# Townsend current growth and self-sustainment with attachment

## Question

A gas at pressure $p$ fills the gap between two plane parallel plates, with the cathode at $x=0$ and the anode at $x=d$. An external agent releases a steady electron current $I_0$ from the cathode. In the gas, electrons ionise with coefficient $\alpha$ and attach with coefficient $\eta$. Positive ions striking the cathode release further electrons with yield $\gamma$.

(a) Find the currents of electrons, negative ions and positive ions as functions of $x$.

(b) Find the total current for a given electron current leaving the cathode.

(c) Include the secondary electrons and find $I/I_0$.

(d) Derive the condition for a self-sustained current.

(e) Find the gap length at breakdown, and the limiting field at large $pd$.

(f) Evaluate the current gain and the breakdown voltage for nitrogen at 10 Torr between nickel plates, with no attachment.

## Premises and conventions

1. The state is steady and depends on $x$ alone. The field has the uniform magnitude $E=V/d$, where $V$ is the voltage across the gap; the field of the space charge is left out. Hence $\alpha$ and $\eta$ are constants across the gap.
2. Per unit length of drift towards the anode, an electron causes on average $\alpha$ ionisations and $\eta$ attachments, with $\alpha>0$ and $\eta\ge 0$. An ionisation adds one electron and one singly charged positive ion. An attachment turns one electron into a singly charged negative ion.
3. Detachment, recombination and ionisation by ions are excluded.
4. Electrons and negative ions travel to the anode, and positive ions travel to the cathode. The plates absorb all arriving particles. The cathode emits no negative ions and the anode emits no positive ions.
5. Each positive ion that reaches the cathode releases on average $\gamma>0$ electrons. Apart from $I_0$, this is the sole source of electrons at the cathode.

The symbols $I_e$, $I_-$ and $I_+$ denote magnitudes of current. Negative charges moving towards the anode and positive charges moving towards the cathode carry conventional current in the same direction, from anode to cathode. The total current is therefore the sum

$$I=I_e(x)+I_-(x)+I_+(x).$$

The net coefficient is $a=\alpha-\eta$, which may have either sign. The electron current leaving the cathode is $I_c=I_e(0)$; it contains both $I_0$ and the secondary electrons.

## Solution

### (a) Currents in the gap (5 marks)

Consider the slab between $x$ and $x+dx$. Electrons enter at $x$ and leave at $x+dx$. By premise 2, ionisation adds the current $\alpha I_e\,dx$ and attachment removes $\eta I_e\,dx$. In a steady state,

$$\frac{dI_e}{dx}=(\alpha-\eta)I_e=aI_e .$$

Negative ions also leave at $x+dx$, and attachment is their source:

$$\frac{dI_-}{dx}=\eta I_e .$$

Positive ions enter at $x+dx$ and leave at $x$. The outgoing current exceeds the incoming one by the ions created in the slab, so $I_+(x)=I_+(x+dx)+\alpha I_e\,dx$, and

$$\frac{dI_+}{dx}=-\alpha I_e .$$

The right-hand sides add up to $(\alpha-\eta+\eta-\alpha)I_e=0$. The total current is thus the same at every $x$, as charge conservation demands in a steady state.

The boundary conditions follow from premise 4 and the definition of $I_c$:

$$I_e(0)=I_c,\qquad I_-(0)=0,\qquad I_+(d)=0 .$$

The electron equation gives $I_e(x)=I_c e^{ax}$. For the ions it is convenient to define

$$G(x)=\int_0^x e^{as}\,ds=
\begin{cases}
\dfrac{e^{ax}-1}{a}, & a\ne 0,\\
x, & a=0 .
\end{cases}$$

Integrating the negative-ion equation from the cathode, and the positive-ion equation from $x$ to the anode, gives

$$I_-(x)=\eta I_cG(x),\qquad I_+(x)=\alpha I_c\,[G(d)-G(x)] .$$

The definition of $G$ also gives $e^{ax}=1+aG(x)$, for either sign of $a$ and for $a=0$.

### (b) Total current for a given cathode emission (4 marks)

Adding the three currents at an arbitrary position gives

$$I=I_c\left[1+aG(x)+\eta G(x)+\alpha G(d)-\alpha G(x)\right].$$

The terms in $G(x)$ cancel because $a+\eta-\alpha=0$. Therefore

$$I=I_c\,[1+\alpha G(d)] .$$

For $a\ne0$ the bracket can be rewritten as

$$1+\frac{\alpha(e^{ad}-1)}{a}=\frac{a-\alpha+\alpha e^{ad}}{a}=\frac{\alpha e^{ad}-\eta}{a},$$

and hence

$$\frac{I}{I_c}=\frac{\alpha e^{ad}-\eta}{a}.$$

The same result follows at the anode, where the positive-ion current vanishes. There the electrons contribute $I_ce^{ad}$ and the negative ions contribute $\eta I_c(e^{ad}-1)/a$. Their sum is

$$I_c\,\frac{(a+\eta)e^{ad}-\eta}{a}=I_c\,\frac{\alpha e^{ad}-\eta}{a}.$$

The negative ions must be included: they carry to the anode the charge of the electrons that were lost by attachment.

### (c) Secondary electrons (4 marks)

The positive-ion current reaching the cathode is

$$I_+(0)=\alpha I_cG(d).$$

By premise 5 it releases the electron current $\gamma I_+(0)$. The balance at the cathode is

$$I_c=I_0+\gamma\alpha G(d)I_c .$$

Define the feedback factor

$$M=\gamma\alpha G(d)=\frac{\gamma\alpha}{a}\left(e^{ad}-1\right),$$

where the second form holds for $a\ne0$. The balance becomes $(1-M)I_c=I_0$. With $I_0>0$ and $I_c\ge0$, this requires $M<1$, and then

$$I_c=\frac{I_0}{1-M}.$$

Inserting this into the result of part (b) gives the growth law

$$\boxed{\frac{I}{I_0}=\frac{\left[\alpha e^{ad}-\eta\right]/a}{1-\gamma\,\dfrac{\alpha}{a}\left(e^{ad}-1\right)}},\qquad a\ne0,\quad M<1 .$$

For $a=0$, the form $G(d)=d$ gives

$$\frac{I}{I_0}=\frac{1+\alpha d}{1-\gamma\alpha d},\qquad \gamma\alpha d<1 .$$

Equal ionisation and attachment therefore still leave a current that grows with the gap length. The electron current is constant across the gap, while both kinds of ion are produced throughout it.

### (d) Self-sustainment (4 marks)

A self-sustained current is one that persists when $I_0=0$. The cathode balance then reads

$$(1-M)I_c=0 .$$

A non-zero $I_c$ requires $M=1$. The breakdown condition is therefore

$$\boxed{\gamma\,\frac{\alpha}{a}\left(e^{ad}-1\right)=1},\qquad a\ne0,$$

and $\gamma\alpha d=1$ for $a=0$.

The condition can also be read by generations. One electron leaving the cathode leads on average to $\alpha G(d)$ positive ions, and these release $M$ new electrons. The successive generations contribute

$$I_c=I_0\left(1+M+M^2+\dots\right).$$

The geometric series converges to $I_0/(1-M)$ for $0<M<1$, and it diverges for $M\ge1$. At $M=1$ each electron leaving the cathode replaces itself by one successor on average.

Without attachment, $\eta=0$ and $a=\alpha$. The growth law and the breakdown condition reduce to

$$\frac{I}{I_0}=\frac{e^{\alpha d}}{1-\gamma(e^{\alpha d}-1)},\qquad \gamma\left(e^{\alpha d}-1\right)=1 .$$

### (e) Gap length at breakdown and limiting field (6 marks)

**Existence of a breakdown length.** Hold $\alpha$, $\eta$ and $\gamma$ fixed and vary $d$. The integrand of $G(d)$ is positive, so $M$ rises continuously and strictly from zero as $d$ grows.

- If $a\ge0$, then $e^{as}\ge1$ and $G(d)\ge d$. Hence $M$ grows without bound and passes through 1.
- If $a<0$, then $G(d)=(1-e^{-|a|d})/|a|$, which approaches $1/|a|$ from below. Hence $M$ approaches $\gamma\alpha/(\eta-\alpha)$ from below. It passes through 1 at a finite $d$ precisely when $\gamma\alpha>\eta-\alpha$.

Since $\gamma\alpha>0$, the case $a\ge0$ also satisfies $\gamma\alpha>\eta-\alpha$. Both cases are therefore covered by one criterion:

$$(1+\gamma)\alpha>\eta .$$

When it holds, solving $M=1$ for the gap length gives

$$d_b=\frac1a\ln\left(1+\frac{a}{\gamma\alpha}\right),\quad a\ne0;\qquad d_b=\frac1{\gamma\alpha},\quad a=0 .$$

For negative $a$ the criterion keeps the argument of the logarithm between 0 and 1. The logarithm and $a$ are then both negative, and $d_b$ is positive.

**Limit of large $pd$.** Fix the gas composition and temperature, and let $\gamma$ be constant. Write $s=E/p$, and let the coefficients obey the scaling

$$\alpha=p\,f(s),\qquad \eta=p\,h(s),$$

with continuous functions $f>0$ and $h\ge0$. Consider a bounded range $s_L\le s\le s_M$ in which $(1+\gamma)f-h$ vanishes at $s_L$ and is positive above it. Multiplying $d_b$ by $p$ gives

$$pd_b=\frac{1}{f-h}\ln\left(1+\frac{f-h}{\gamma f}\right),$$

with the value $1/(\gamma f)$ where $f=h$.

As $s$ approaches $s_L$ from above, $f-h$ tends to $-\gamma f(s_L)$, which is negative. The argument of the logarithm tends to zero from above, so $pd_b\to\infty$.

Conversely, for any small $\delta>0$, $pd_b$ is continuous on the closed interval from $s_L+\delta$ to $s_M$ and is therefore bounded there. A value of $pd$ above that bound can belong only to a breakdown field between $s_L$ and $s_L+\delta$. Such a field exists, because $pd_b$ is continuous and grows without bound towards $s_L$. Since $\delta$ can be made as small as desired, the breakdown value of $E/p$ in this range tends to $s_L$ as $pd\to\infty$. The limiting field is fixed by

$$\boxed{(1+\gamma)\,\alpha=\eta}.$$

At this limit $\alpha/\eta=1/(1+\gamma)$, so ionisation is weaker than attachment. The electron current then decays away from the cathode, yet each emitted electron produces $1/\gamma$ positive ions in an infinitely long gap, which is just enough to replace it. If $\gamma\to0$ is taken afterwards, the condition becomes $\alpha=\eta$.

### (f) Nitrogen between nickel plates (5 marks)

The gas is nitrogen at $p$ = 10 Torr, the gap is $d$ = 2 mm, and the applied voltage is $V$ = 380 V. Attachment is absent, so $\eta=0$. The ionisation coefficient is modelled by

$$\alpha=Ap\,e^{-Bp/E},$$

with assumed parameters $A$ = 10 cm⁻¹ Torr⁻¹ and $B$ = 300 V cm⁻¹ Torr⁻¹ at the temperature of the gas. The yield of the nickel cathode is assumed to be $\gamma$ = 0.01. The results below are those of this model.

**Current gain.** With $E=V/d$,

$$\alpha d=Apd\,\exp\left(-\frac{Bpd}{V}\right).$$

The two combinations are $Apd$ = 20.0 and $Bpd$ = 600 V. They give $\alpha d$ = 4.12, and the multiplication in the gas is $e^{\alpha d}$ = 61.8. The feedback factor is

$$M=\gamma\left(e^{\alpha d}-1\right),$$

with the value 0.608. It is below 1, so the steady growth law applies, and

$$\frac{I}{I_0}=\frac{e^{\alpha d}}{1-M}$$

has the value 158. Secondary emission raises the current by the factor $1/(1-M)$ = 2.55 over the multiplication in the gas.

**Breakdown voltage.** The condition $\gamma(e^{\alpha d}-1)=1$ requires

$$\alpha d=L,\qquad L=\ln\left(1+\frac1\gamma\right),$$

where $L$ = 4.62. Equating this to the model expression for $\alpha d$ gives

$$\exp\left(-\frac{Bpd}{V_b}\right)=\frac{L}{Apd}.$$

Here $Apd>L$, so the right-hand side lies between 0 and 1 and a positive solution exists:

$$V_b=\frac{Bpd}{\ln(Apd/L)} .$$

Its value is **$V_b$ = 409 V**. The applied voltage lies below it, in agreement with $M<1$. In the model $\alpha$ increases with $V$ at fixed $p$ and $d$, and $M$ increases with $\alpha$. Raising the voltage from its applied value therefore brings $M$ to 1 at $V_b$, where the current becomes self-sustained.

The applied voltage $V$ is varied up to just below $V_b$ = 409 V, with $p$ = 10 Torr, $d$ = 2 mm, $\gamma$ = 0.01 and the same model parameters $A$ and $B$; the current gain $I/I_0$ is plotted together with the multiplication in the gas, $e^{\alpha d}$. The two curves lie close together at low voltage, but near $V_b$ the gain climbs steeply away from the multiplication, which stays finite.

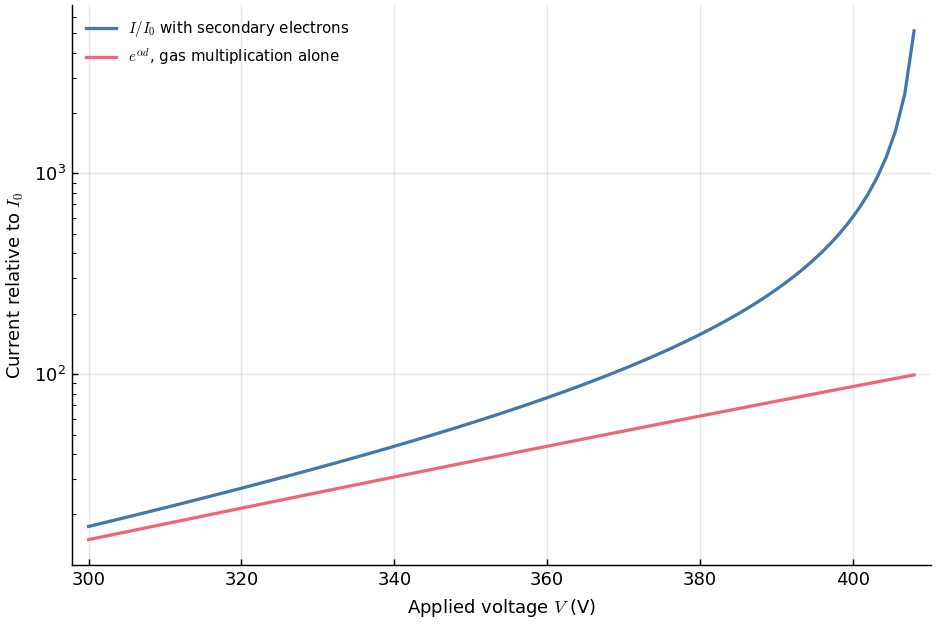

